Q: Why does the H₂S/H₂ ratio set the sulfur pressure at a reactor wall?

I have an iron reactor wall at 900 K in a gas with p(H₂) = 1 bar and p(H₂S) = 10⁻⁴ bar. For the reaction H₂S = H₂ + ½ S₂ I am told that

p(S₂) = K² [p(H₂S)/p(H₂)]²

and that the H₂S/H₂ ratio can therefore be drawn as a scale on a sulfide Ellingham diagram. Where does the square come from, and why does the wall itself not enter? Is there a model small enough to solve completely that shows this?

A: Two sites on the wall are enough. The square arises because S₂ contains two S atoms and H₂S one; in the model, S₂ accordingly fills both sites and H₂S one.

Conventions: each p is a partial pressure at the wall divided by 1 bar, the gases are ideal, and r = p(H₂S)/p(H₂). The pressures are held fixed. I treat the wall as a model metal M in place of iron, with assumed thermochemical data, so the numbers below belong to the model.

1. THE MODEL

Each site is empty (0) or holds one S atom (1), and the S atoms do not interact. The pair has four states: 00, 10, 01, 11. Sulfur comes and goes by two routes.

Route 1, at either site:
H₂S + empty site ⇌ S on site + H₂
filling rate u = k₁ p(H₂S), emptying rate v = k₋₁ p(H₂)

Route 2, at both sites together:
S₂ + two empty sites ⇌ two S on sites
filling rate w = k₂ p(S₂), emptying rate d = k₋₂

With u, v and d positive, every state can be reached from every other, so there is one steady state. The sites are equivalent, hence P₁₀ = P₀₁. The balances for states 10 and 00 are

(u + v) P₁₀ = u P₀₀ + v P₁₁
(2u + w) P₀₀ = 2v P₁₀ + d P₁₁

Eliminating P₁₀ gives

[2u² + w(u + v)] P₀₀ = [2v² + d(u + v)] P₁₁

and normalising the four probabilities to 1 gives

P₀₀ = [2v² + d(u + v)] / Σ
P₁₀ = P₀₁ = [2uv + ud + vw] / Σ
P₁₁ = [2u² + w(u + v)] / Σ
Σ = 2(u + v)² + d(3u + v) + w(u + 3v)

2. WHEN DOES THE WALL STOP CONVERTING GAS?

Let J be the net number of S₂ molecules taken up per unit time by the pair:

J = w P₀₀ − d P₁₁ = 2(wv² − du²) / Σ

In the steady state the sulfur content of the pair is constant, so route 1 must remove 2J sulfur atoms per unit time as H₂S. A negative J means that the wall turns 2 H₂S into 2 H₂ + S₂. A positive J means the reverse.

Equilibrium requires J = 0, which is w/d = (u/v)². Written out,

p(S₂) = (k₋₂/k₂) (k₁/k₋₁)² r²

This is the quoted law, with K = (k₁/k₋₁) √(k₋₂/k₂). The exponent 2 counts the S atoms in S₂. The pressures of H₂S and H₂ enter through their ratio, so multiplying both by the same factor leaves p(S₂) unchanged.

At this pressure the probabilities reduce to those of two independent sites, each filled with probability θ = u/(u + v).

3. WHY THE WALL DROPS OUT OF K

Let ΔG° be the standard Gibbs energy of H₂S = H₂ + ½ S₂, and let g be that of moving one S atom from ½ S₂ to a given empty site. Detailed balance for each route fixes the ratios of the rate constants:

k₁/k₋₁ = exp[−(ΔG° + g)/RT]
k₂/k₋₂ = exp[−2g/RT]

The square root of the second ratio is exp(−g/RT). Dividing the first ratio by it cancels g:

K = exp(−ΔG°/RT)

The wall's binding strength sets how much sulfur it holds. It does not set p(S₂).

4. NUMBERS

Assumed gas data: ΔG° = ΔH° − TΔS°, with ΔH° = 90 kJ/mol and ΔS° = 50 J/(mol K), both taken as independent of T. At 900 K this gives

ΔG° = 45 kJ/mol
K = 0.00245
p(S₂) = 5.98 × 10⁻¹⁴ bar

Assumed wall data: g = −120 kJ/mol, k₋₁ = 2 and k₋₂ = 1, with rates counted per arbitrary time unit τ. Then u = 4.51, v = 2 and θ = 0.693.

Now change p(S₂) and leave the rest alone:

- no S₂ in the gas: J = −0.405 per τ, so the wall releases S₂
- p(S₂) from the law: J = 0
- twice that p(S₂): J = 0.196 per τ, so the wall consumes S₂

5. COMPARISON WITH THE GENERAL STATEMENT

Thermodynamics needs no sites. For ideal gases μᵢ = μᵢ° + RT ln pᵢ, and equilibrium of H₂S = H₂ + ½ S₂ requires

μ(H₂S) = μ(H₂) + ½ μ(S₂)

Inserting the potentials gives

ΔG° + RT ln[p(H₂)/p(H₂S)] + ½ RT ln p(S₂) = 0

and therefore p(S₂) = K² r² with K = exp(−ΔG°/RT). The two-site model gives the same K and the same exponent. What it adds is the rate J at which the wall converts gas that is off equilibrium.

6. THE RATIO AS A SCALE ON THE ELLINGHAM DIAGRAM

The vertical axis of the diagram is y = RT ln p(S₂), per mole of S₂. For a fixed ratio r,

y = −2ΔG° + 2RT ln r = −2ΔH° + 2T (ΔS° + R ln r)

With constant ΔH° and ΔS° this is a straight line in T. Changing r changes its slope and not its intercept, so all the ratio lines, extended to T = 0, meet at y = −2ΔH° = −180 kJ/mol. That point is the pivot of the scale: a straight line from it through any point of the diagram has the r of that point. At 900 K one decade in r spans 2RT ln 10 = 34.5 kJ/mol.

For the wall, take the sulfide reaction 2 M + S₂ = 2 MS with pure solids at unit activity, neglecting the effect of pressure on the solids. At coexistence y equals its standard Gibbs energy, ΔGₛ = ΔHₛ − TΔSₛ. With assumed constants ΔHₛ = −300 kJ/mol and ΔSₛ = −100 J/(mol K), the sulfide line lies at y = −210 kJ/mol at 900 K. The ratio line that crosses it there has

r* = exp(ΔGₛ/2RT) / K = 3.29 × 10⁻⁴

Compare three gases at 900 K:

r = 10⁻⁵: p(S₂) = 5.98 × 10⁻¹⁶ bar, y = −262 kJ/mol, M stable
r = 1.00 × 10⁻⁴: p(S₂) = 5.98 × 10⁻¹⁴ bar, y = −228 kJ/mol, M stable
r = 10⁻³: p(S₂) = 5.98 × 10⁻¹² bar, y = −193 kJ/mol, MS stable

A gas point below the sulfide line leaves M stable against MS, and a point above it favours MS. Your gas is the middle entry. In this model its wall stays metallic, with sulfur on its surface sites at the occupancy θ found above.

The three ratio lines fan out from the pivot at T = 0, and each crosses the rising sulfide line, at a higher temperature the larger r is. Plotted is y against T for r = 10⁻⁵, 1 × 10⁻⁴ and 10⁻³, together with the sulfide line, all with the assumed enthalpies and entropies held constant. At the marked wall temperature of 900 K, only the line for r = 10⁻³ lies above the sulfide line.

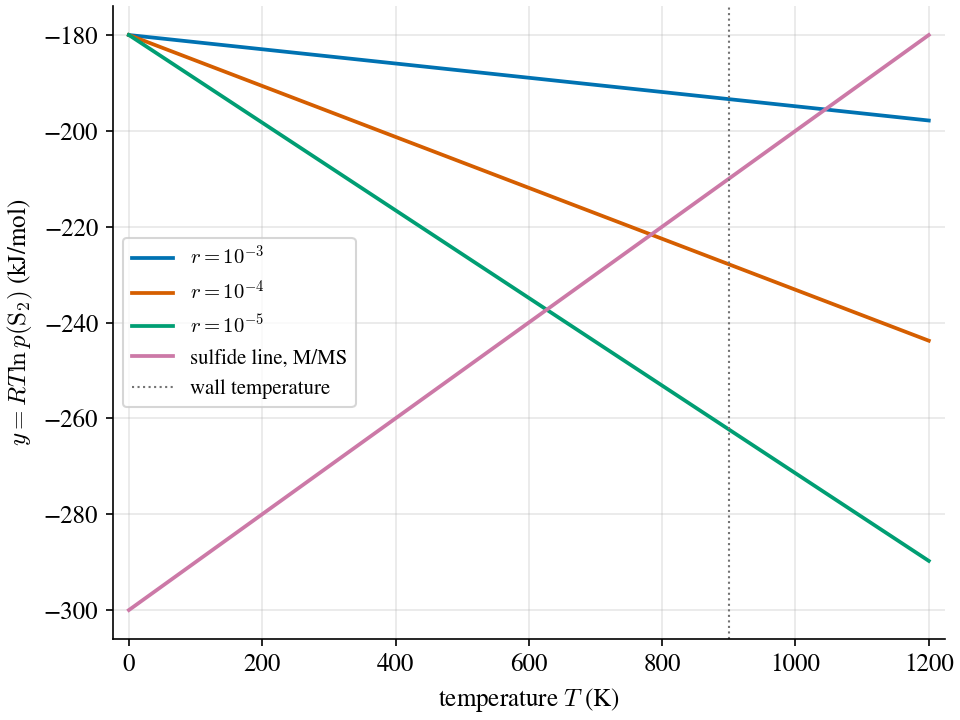

